Dear colleague,

In your swept-source interferometer for wafer thickness, a balanced receiver cancels source intensity noise as far as its two photocurrents match in size and in time. The coupler ratio changes with wavelength, so the match in size changes during the sweep. One intensity tone, two optical modes and two detectors suffice to work this out in closed form.

## The result to be shown

Let $I_1$ and $I_2$ be the mean photocurrents, $I=I_1+I_2$ their sum and $\varepsilon=(I_1-I_2)/I$ the imbalance. Let $\tau$ be the delay of path 2 relative to path 1, counted from the coupler to the point of subtraction. All spectral densities are one-sided, $q$ is the elementary charge, and RIN is the spectral density of the relative power fluctuation. The general statement for the noise of $i_1-i_2$ is, to lowest order in $\varepsilon$ and $\pi f\tau$,

$$S(f)\simeq 2qI+\mathrm{RIN}\,I^2\left[\varepsilon^2+(\pi f\tau)^2\right].$$

## The coupler: two modes

Take a lossless symmetric coupler and detectors of equal responsivity. The coupler acts on the reference and sample fields through

$$U=\begin{pmatrix}\cos\varphi&-i\sin\varphi\\-i\sin\varphi&\cos\varphi\end{pmatrix},\qquad \varphi=\frac{\pi}{4}-\frac{\theta}{2},\qquad \theta=b(\lambda-\lambda_0).$$

The linear law for $\theta$ is a model assumption, and $\lambda_0$ is the wavelength of equal splitting. The difference of the output powers is the quadratic form of the input fields with the matrix

$$U^\dagger\begin{pmatrix}1&0\\0&-1\end{pmatrix}U=\begin{pmatrix}\sin\theta&-i\cos\theta\\ i\cos\theta&-\sin\theta\end{pmatrix}.$$

Block the sample arm for the noise calculation. The first diagonal element then gives the imbalance directly:

$$\varepsilon(\lambda)=\sin\left[b(\lambda-\lambda_0)\right].$$

The off-diagonal elements carry the fringe, to which I return below. I divide the sweep into windows of length $T$ and hold the wavelength, and with it $\varepsilon$, fixed within each window.

## The noise: one tone

Let the source power carry the relative modulation $m(t)=a\cos(2\pi ft+\beta)$ with $0<a<1$, and let $fT$ be a positive whole number. The expected photocurrents are

$$i_1=I_1[1+m(t)],\qquad i_2=I_2[1+m(t-\tau)].$$

For these given currents, let the detection events be independent Poisson processes, each event delivering a charge $q$ in a pulse short compared with $1/f$. The receiver forms

$$X=\int_0^T (\text{current 1}-\text{current 2})\,e^{-2\pi i ft}\,dt,\qquad S=\frac{2}{T}\langle|X|^2\rangle .$$

Campbell's theorem splits the mean square into the square of the mean and a variance:

$$\langle|X|^2\rangle=\left|\int_0^T(i_1-i_2)e^{-2\pi i ft}dt\right|^2+q\int_0^T(i_1+i_2)\,dt .$$

The minus sign of detector 2 is squared in the variance, so the two shot noises add. The tone averages to zero over whole periods, and the second term is $qIT$. It contributes $2qI$ to $S$.

In the first term the constant currents integrate to zero. The tone leaves

$$\int_0^T(i_1-i_2)e^{-2\pi i ft}dt=\frac{aT}{2}e^{i\beta}\left(I_1-I_2e^{-2ix}\right),\qquad x=\pi f\tau .$$

Taking out a common phase separates the two kinds of mismatch:

$$I_1-I_2e^{-2ix}=I\,e^{-ix}\left(\varepsilon\cos x+i\sin x\right).$$

Imbalance and delay thus leave residues in quadrature, and their squares add without a cross term. The same window applied to $m(t)$ itself gives $\mathrm{RIN}=a^2T/2$. The model's noise is therefore

$$\boxed{S=2qI+\mathrm{RIN}\,I^2F,\qquad F=\varepsilon^2\cos^2x+\sin^2x}$$

No expansion in $\varepsilon$ or $x$ has been made.

## Comparison with the general statement

For small $\varepsilon$ and $x$, the expansion is

$$F=\varepsilon^2+x^2-\varepsilon^2x^2-\frac{x^4}{3}+\dots,$$

where the dots stand for terms of sixth and higher total order. The second-order part is the bracket of the general statement. The difference between that bracket and the closed form is

$$\varepsilon^2+x^2-F=\varepsilon^2\sin^2x+(x^2-\sin^2x)\ge 0,$$

so the lowest-order formula never underestimates the noise of this model.

The tone also represents a source with a continuous noise spectrum. For stationary $m(t)$ with zero mean and $1+m\ge0$, subtraction after a delay is a linear filter with response $I_1-I_2e^{-2\pi if\tau}$. Each frequency is multiplied by the same $I^2F$ as the tone, while the mean total current fixes the shot noise at $2qI$.

At $f\tau=1/2$ the closed form gives $F=1$ for every $\varepsilon$. The delayed modulation then arrives with reversed sign, and subtraction adds the two common-mode amplitudes. The lowest-order bracket gives $\varepsilon^2+\pi^2/4$ at the same point, outside the small-$x$ premise.

## Numbers for a model sweep

Take a total photocurrent of 0.2 mA and an assumed RIN of −130 dB/Hz. The analysis frequency is 10⁸ Hz, the window is 10⁻⁶ s, and the assumed delay mismatch is 0.5 ns. The assumed coupler slope is $b=$ 0.004 rad/nm, and the sweep extends 50 nm to either side of $\lambda_0$. I keep $I$ and RIN constant over the sweep.

The tone that represents this RIN in one window has the amplitude $a=$ 4.47 × 10⁻⁴. The shot noise is 6.41 × 10⁻²³ A²/Hz, and the ratio of uncancelled intensity noise to shot noise is

$$\rho=\frac{\mathrm{RIN}\,I}{2q},$$

which equals 62.4. The model gives:

| $\lambda-\lambda_0$ (nm) | $\varepsilon$ | $F$, closed form | $\varepsilon^2+x^2$ | $S/(2qI)$, closed form |
|---|---|---|---|---|
| 0 | 0 | 0.0245 | 0.0247 | 2.53 |
| 25 | 0.0998 | 0.0342 | 0.0346 | 3.13 |
| 50 | 0.199 | 0.0630 | 0.0641 | 4.93 |

At the sweep edge the lowest-order bracket exceeds the closed form by 1.85 %. At the centre the amplitudes match, yet the delay alone leaves more intensity noise than shot noise. Since

$$F=\sin^2x+\varepsilon^2\cos^2x\ge\sin^2x,$$

adjusting the coupler ratio cannot remove this remainder. Matching the two delays removes it.

Suppose you have done so, and $\tau=0$. Intensity noise then equals shot noise at

$$|\varepsilon_c|=\sqrt{\frac{2q}{\mathrm{RIN}\,I}},$$

which is 0.127 here. The coupler reaches this imbalance 31.7 nm from $\lambda_0$, inside the sweep. Because $\varepsilon_c$ falls as $I^{-1/2}$, four times the photocurrent halves the permitted imbalance.

For the noise averaged over a symmetric sweep of full width $D$, the mean square imbalance is

$$\overline{\varepsilon^2}=\frac12-\frac{\sin(bD)}{2bD}.$$

It is 0.0132 in this example. With the original delay restored, the sweep-averaged $S/(2qI)$ is 3.33.

## What happens to the signal

Now open the sample arm. Let $I_s$ be the total photocurrent of the sample light alone, $I$ that of the reference light alone, and $\psi$ the optical phase of the sample field relative to the reference field. The coupler matrix gives the difference current

$$i_1-i_2=\sin\theta\,(I-I_s)+2\cos\theta\sqrt{I I_s}\,\sin\psi .$$

Each output carries a fringe of amplitude $\cos\theta\sqrt{II_s}$, and the two fringes have opposite signs. Subtraction therefore adds them. Both outputs are detected, so no signal light is discarded.

Consider the limit $I_s/I\to0$, in which the noise takes its value for a blocked sample arm. Define the signal-to-noise ratio as the squared fringe amplitude divided by $S$. At $\varepsilon=\tau=0$, the balanced receiver improves on one of its own detectors by the factor

$$\frac{4II_s/(2qI)}{II_s/(qI+\mathrm{RIN}\,I^2/4)}=2+\frac{\mathrm{RIN}\,I}{2q}.$$

The 2 remains when RIN vanishes and comes from using both outputs. The second term comes from cancelling the intensity noise. Here the factor is 64.4.

## A correction for the coupler

You can record the two photocurrents separately and form $i_1-w\,i_2$ with a gain $w$ that depends on wavelength. Let the recording add no noise, and let $\tau=0$. The choice

$$w(\lambda)=\frac{I_1}{I_2}=\frac{1+\varepsilon(\lambda)}{1-\varepsilon(\lambda)}$$

cancels the common-mode noise at each wavelength. The fringe amplitude becomes $(1+w)\sqrt{1-\varepsilon^2}\sqrt{II_s}$, and the shot noise becomes $2q(I_1+w^2I_2)$. Their ratio is

$$\frac{(1+w)^2(1-\varepsilon^2)II_s}{2q(I_1+w^2I_2)}=\frac{2I_s}{q},$$

the value of a balanced coupler. The changes in signal and shot noise compensate each other for every $|\varepsilon|<1$.

No other real gain does better. The Cauchy–Schwarz inequality gives

$$(1+w)^2\le\left(I_1+w^2I_2\right)\left(\frac1{I_1}+\frac1{I_2}\right),$$

with equality at $w=I_1/I_2$. Any other gain has a lower shot-noise-limited ratio and also readmits intensity noise when RIN is nonzero.

At the upper edge of the model sweep the required gain is 1.50. With unit gain instead, the signal-to-noise ratio there is the fraction

$$\frac{1-\varepsilon^2}{1+\rho\,\varepsilon^2}$$

of the corrected value, or 0.277.

To obtain the two mismatches from your own receiver, block the sample arm, park the laser at one wavelength and measure $S$, $I$ and RIN. Then form

$$\frac{S-2qI}{\mathrm{RIN}\,I^2}=\varepsilon^2+(1-\varepsilon^2)\sin^2(\pi f\tau).$$

Under the premises above, the limit $f\to0$ gives $\varepsilon^2$, and the rise with frequency gives $|\tau|$. Repeating the low-frequency measurement at other wavelengths gives $|\varepsilon(\lambda)|$. The sign follows from which mean photocurrent is larger, and these values determine the gain $w(\lambda)$.

The frequency $f$ is varied in the plot of this ratio for the model coupler, with the slope $b=$ 0.004 rad/nm and the delay mismatch held at 0.5 ns, at the centre of the sweep and 25 nm and 50 nm from it. Towards low frequency the two off-centre curves level off at their values of $\varepsilon^2$, while the centre curve keeps falling; towards $f\tau=1/2$, at the right edge, all three closed-form curves meet at $F=1$. The lowest-order bracket, drawn for 50 nm, follows the closed form at low frequency and rises above it near the right edge.

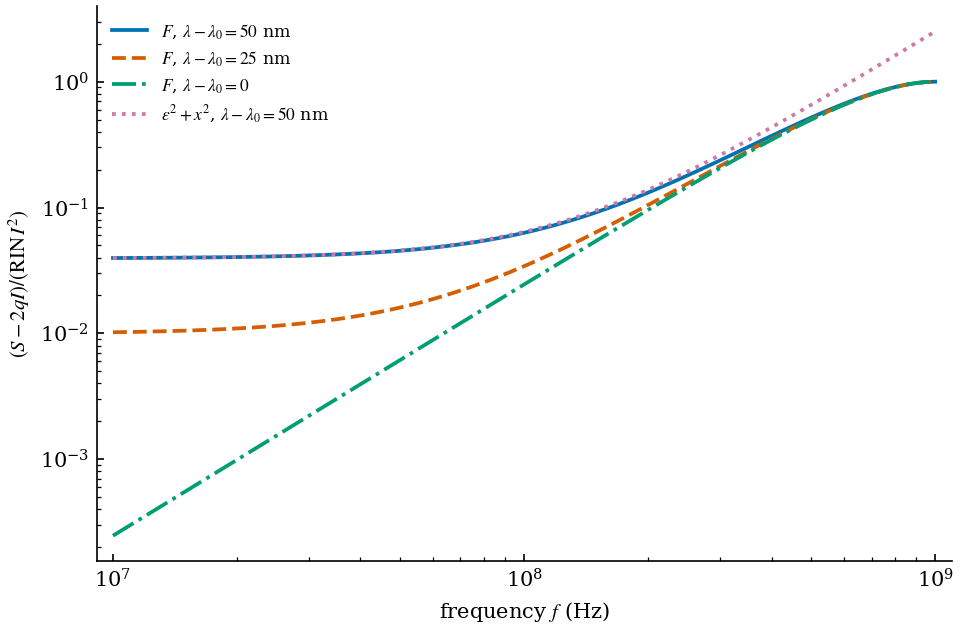

